# The Voros symbol of the Weber equation: scales, limits and the Stokes jump

**One dimensionless group.** A particle of mass $m$ and energy $E$ crosses the one-dimensional barrier $V=V_0-\tfrac12m\omega^2x^2$. With $\ell=\sqrt{\hbar/(2m\omega)}$ and $y=x/\ell$, the Schrödinger equation becomes

$$\psi_{yy}+\left(\tfrac14y^2+\varepsilon\right)\psi=0,\qquad \varepsilon=\frac{E-V_0}{\hbar\omega}.$$

The transmission probability $\mathcal T$ therefore depends on $\varepsilon$ alone, and $\hbar\to0$ at fixed $E\neq V_0$ means $|\varepsilon|\to\infty$. At fixed curvature $K=m\omega^2$, $\hbar\omega$ scales as $m^{-1/2}$ and $\ell$ as $m^{-1/4}$. Setting $w=e^{-i\pi/4}y$ and $z=i\varepsilon$ gives the Weber equation

$$\psi''=Q\psi,\qquad Q=\tfrac14w^2-z.$$

**What is being summed.** Take $z>0$ first. The formal WKB solutions are $\psi_\pm=P^{-1/2}\exp(\pm\int_{2\sqrt z}^wP\,dw)$, where iteration of $P^2=Q-P^{1/2}(P^{-1/2})''$ gives

$$P=\sqrt Q+\frac{Q''}{8Q^{3/2}}-\frac{5Q'^2}{32Q^{5/2}}+\dots$$

An integral from the turning point means half the integral along a path that starts on the other sheet of $\sqrt Q$ and circles that point. We define the Voros symbol as $e^F$, with

$$F(z)=2\int_{2\sqrt z}^\infty\left(P-\sqrt Q\right)dw.$$

Integration by parts reduces the first correction in $P$ to $1/(96Q^{3/2})$, whose primitive is $-w/(96z\sqrt Q)$. Hence $F=-1/(24z)+\dots$

**All orders from one recurrence.** The operator $w/2-d/dw$ takes solutions at $z$ to solutions at $z+1$ and multiplies Wronskians by $z+\tfrac12$. The pair $\psi_\pm$ has a Wronskian independent of $z$, and a circuit of the turning point exchanges its members up to a constant phase. Both therefore acquire the same factor, $\sqrt{z+1/2}$. At large $w$,

$$\psi_-\simeq\sqrt2\,w^{z-1/2}e^{-w^2/4}e^{-G/2},\qquad G=z\ln z-z+F.$$

Applying the operator gives $G(z+1)-G(z)=\ln(z+\tfrac12)$, the recurrence of $\ln\Gamma(z+\tfrac12)$. It fixes every coefficient of $F$, and Stirling's series yields

$$F\sim\sum_{n\ge1}\frac{a_n}{z^{2n-1}}=-\frac1{24z}+\frac7{2880z^3}-\dots,\qquad a_n=\frac{(2^{1-2n}-1)B_{2n}}{2n(2n-1)},$$

with $B_{2n}$ the Bernoulli numbers.

**One series, two sums.** Replacing $z^{1-2n}$ by $t^{2n-2}/(2n-2)!$ gives the Borel transform

$$\hat F(t)=\frac1{2t\sinh(t/2)}-\frac1{t^2}.$$

It is regular at $t=0$ and has simple poles at $t=2\pi ik$, for nonzero integers $k$, with residues $(-1)^k/(2\pi ik)$. For $\operatorname{Re}z>0$ and principal logarithms, Binet's formula for $\ln\Gamma(2z)-\ln\Gamma(z)$ and the duplication formula give

$$F_R(z)=\int_0^\infty e^{-zt}\hat F\,dt=\ln\frac{\Gamma(z+\frac12)}{\sqrt{2\pi}}-z\ln z+z.$$

The series is odd, so its sum for $\operatorname{Re}z<0$ is $F_L(z)=-F_R(-z)$.

**The barrier sits where the sums meet.** At $z=i\varepsilon$ with $\varepsilon>0$, the ray on which $zt$ is positive runs down the imaginary axis through the poles. $F_R$ uses a ray to their right and $F_L$ one to their left. The difference encircles the poles clockwise:

$$F_R-F_L=\sum_{k\ge1}\frac{(-1)^k}{k}e^{-2\pi k\varepsilon}=-\ln\left(1+e^{-2\pi\varepsilon}\right).$$

Complex conjugation covers $\varepsilon<0$, and the Delabaere–Dillinger–Pham jump follows:

$$e^{F_L}=\left(1+e^{-2\pi|\varepsilon|}\right)e^{F_R}.$$

On this axis $F_L=-\overline{F_R}$, so $|e^{F_R}|^2$ is the reciprocal of the jump factor.

**Why the transmission has no absolute value.** The parabolic cylinder function $D_{z-1/2}(w)\simeq w^{z-1/2}e^{-w^2/4}$ is outgoing as $y\to+\infty$. For $y\to-\infty$, where $\arg w=3\pi/4$, its connection formula adds the incident wave

$$\frac{\sqrt{2\pi}\,e^{i\pi(z+1/2)}}{\Gamma(\frac12-z)}\,w^{-z-1/2}e^{w^2/4}.$$

The squared ratio of the transmitted and incident moduli at equal $|y|$ is

$$\mathcal T=\frac{e^{\pi\varepsilon}}{2\pi}\left|\Gamma(\tfrac12+i\varepsilon)\right|^2=\mathcal T_0\left|e^{F_R(i\varepsilon)}\right|^2=\frac1{1+e^{-2\pi\varepsilon}}.$$

Here $\mathcal T_0=e^{\pi(\varepsilon-|\varepsilon|)}$ is the leading WKB value: $e^{2\pi\varepsilon}$ below the top and $1$ above it. Its kink at $\varepsilon=0$ cancels that of the jump factor.

**Large $|\varepsilon|$.** Euler's formula for $B_{2n}$ gives

$$a_n=(-1)^n\,\frac{2\,(2n-2)!}{(2\pi)^{2n}}\,(1-2^{1-2n})\,\zeta(2n).$$

At large $n$, successive terms have the ratio $2n(2n-1)/(2\pi|z|)^2$ in modulus, so the series diverges for every $z$. For large $|z|$ the least term lies near $n=\pi|z|$ and, by Stirling's formula, has size $e^{-2\pi|z|}/(\pi\sqrt{|z|})$. On the barrier axis every term is imaginary,

$$F\sim i\left(\frac1{24\varepsilon}+\frac7{2880\varepsilon^3}+\dots\right),$$

so no finite order changes $\mathcal T$. Its corrections come from the jump: $\mathcal T\simeq1-e^{-2\pi\varepsilon}$ far above the top, and $\mathcal T\simeq e^{2\pi\varepsilon}(1-e^{2\pi\varepsilon})$ far below.

**Small $|\varepsilon|$.** With Euler's constant $\gamma$,

$$F_R=-\tfrac12\ln2-z\ln z+(1-\gamma-2\ln2)z+O(z^2).$$

The sum stays finite as $z\to0$, although each term of the series diverges there. Its $-z\ln z$ cancels the logarithm in $G$. The transmission becomes

$$\mathcal T=\tfrac12(1+\tanh\pi\varepsilon)=\tfrac12+\tfrac12\pi\varepsilon-\tfrac16\pi^3\varepsilon^3+\dots$$

**The crossover in energy.** Since $\mathcal T_0/\mathcal T-1=e^{-2\pi|\varepsilon|}$, the two regimes meet at $|\varepsilon|\sim1/(2\pi)$. This error drops below one per cent once $|\varepsilon|$ exceeds 0.733. The second term of $F$ is smaller than the first once $|\varepsilon|$ exceeds $\sqrt{|a_2/a_1|}$, which is 0.242. The transmission rises from $1/10$ to $9/10$ across $\Delta E=\hbar\omega\ln9/\pi$.

**Temperature probes the Borel plane.** A Boltzmann flux at temperature $T$ adds the group $u=\hbar\omega/(k_BT)$. The ratio of transmitted to classical flux reduces to Euler's beta integral in the variable $e^{-2\pi\varepsilon}$:

$$\kappa=u\int_{-\infty}^\infty\mathcal T e^{-u\varepsilon}d\varepsilon=\frac{u/2}{\sin(u/2)}=1-u^2\hat F(iu),\qquad0<u<2\pi.$$

For small $u$, $\kappa=1+u^2/24+O(u^4)$. As $u\to2\pi$, $\kappa=2\pi/(2\pi-u)-1+O(2\pi-u)$. The first Borel pole thus sets the crossover temperature

$$T_c=\frac{\hbar\omega}{2\pi k_B},$$

at which the growth of the Boltzmann weight toward low energy balances the decay of $\mathcal T$.

**A finite height removes the pole.** As a model, keep the parabolic $\mathcal T$ but restrict the flux to $E\ge0$. This adds a third group, $b=V_0/(\hbar\omega)>0$. Expanding $\mathcal T$ in powers of $e^{2\pi\varepsilon}$ on the omitted range gives

$$\kappa_b=u\int_{-b}^\infty\mathcal Te^{-u\varepsilon}d\varepsilon=\frac{u/2}{\sin(u/2)}-u\sum_{k\ge1}(-1)^{k-1}\frac{e^{-(2\pi k-u)b}}{2\pi k-u}.$$

The integral is analytic for all $u>0$, so the poles on the right cancel and the formula continues below $T_c$. For $b\to0$, $\kappa_b=\kappa_0+ub/2+O(b^2)$, where $\tfrac12<\kappa_0<1$ because $\tfrac12<\mathcal T<1$ above the top. For $b\gg1$ there are three regimes:

- For $(2\pi-u)b\gg1$, $\kappa_b\simeq\kappa-ue^{-(2\pi-u)b}/(2\pi-u)$.
- The crossover occupies $|u-2\pi|\lesssim1/b$, or $|T-T_c|\lesssim T_c/(2\pi b)$. At its centre, direct integration gives $\kappa_b=\ln(1+e^{2\pi b})\simeq2\pi b$.
- For $(u-2\pi)b\gg1$, $\kappa_b\simeq ue^{(u-2\pi)b}/(u-2\pi)$. This replaces the Arrhenius factor $e^{-ub}$ of the classical flux by the tunnelling factor $e^{-2\pi b}$.

**Numbers for collinear H + H₂.** Model the exchange reaction in a hydrogen process gas by the single coordinate $x=(r_2-r_1)/2$, with $r_1,r_2$ the neighbouring internuclear distances and the symmetric stretch assumed to decouple. The atomic displacements $(1,-2,1)\,x/3$ give $m=2m_{\rm H}/3$. Take $m_{\rm H}$ = 1.008 amu and, for deuterium, $m_{\rm D}$ = 2.014 amu, with assumed values $K$ = 5 eV/Å² and $V_0$ = 0.4 eV.

To span the mass scale, take also a nondegenerate electron crossing a transistor-channel barrier of the same height, with assumed mass 0.2 $m_e$ and assumed curvature 0.03 eV/nm². All results belong to these models.

| Model | $\ell$ (nm) | $\hbar\omega$ (meV) | $\Delta E$ (meV) | $b$ | $T_c$ (K) | $\kappa_b$ at 300 K |
|---|---|---|---|---|---|---|
| H + H₂ | 0.0133 | 176 | 123 | 2.27 | 326 | 30.2 |
| D + D₂ | 0.0112 | 125 | 87.3 | 3.21 | 230 | 3.59 |
| Channel electron | 1.33 | 107 | 74.8 | 3.74 | 197 | 2.35 |

The three energy scales lie within a factor of two because $\omega$ depends on the ratio $K/m$. For H + H₂ at 50 meV below the top, $\varepsilon$ = −0.284, and the jump factor 1.17 lowers $\mathcal T_0$ = 0.168 to $\mathcal T$ = 0.144. The thermal factors of this model are:

| $T$ (K) | $u$ | $1+u^2/24$ | $\kappa$ | $\kappa_b$ |
|---|---|---|---|---|
| 1000 | 2.05 | 1.17 | 1.20 | 1.20 |
| 600 | 3.41 | 1.48 | 1.72 | 1.72 |
| 400 | 5.12 | 2.09 | 4.64 | 4.33 |
| 300 | 6.82 | 2.94 | diverges | 30.2 |

Its crossover has the half-width $T_c/(2\pi b)$ = 23 K. At 300 K the hydrogen model lies below its $T_c$ and the deuterium model above its own: the change of mass carries $u$ across the first Borel pole, and $\kappa_b$ falls by a factor of 8.4.

The removal of the pole by a finite height shows in the plot of $\kappa_b$ against temperature for both isotopes, at fixed $K$ = 5 eV/Å² and $V_0$ = 0.4 eV. Each curve passes smoothly through its own $T_c$, 326 K for hydrogen and 230 K for deuterium, where $\kappa$ would diverge, and rises steeply on further cooling. The expansion $1+u^2/24$, drawn for hydrogen, approaches $\kappa_b$ at high temperature but falls far short of it near and below $T_c$.

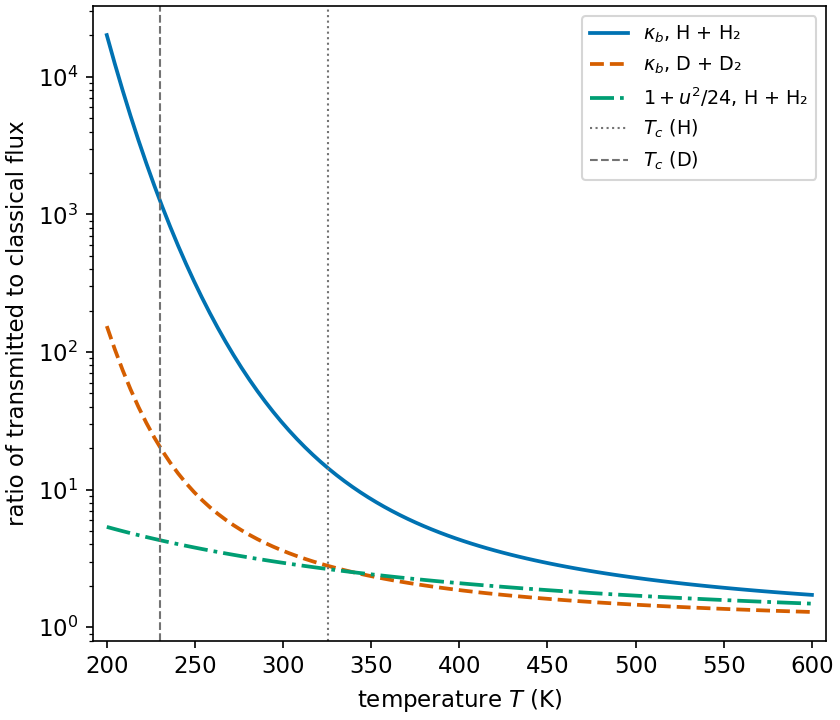

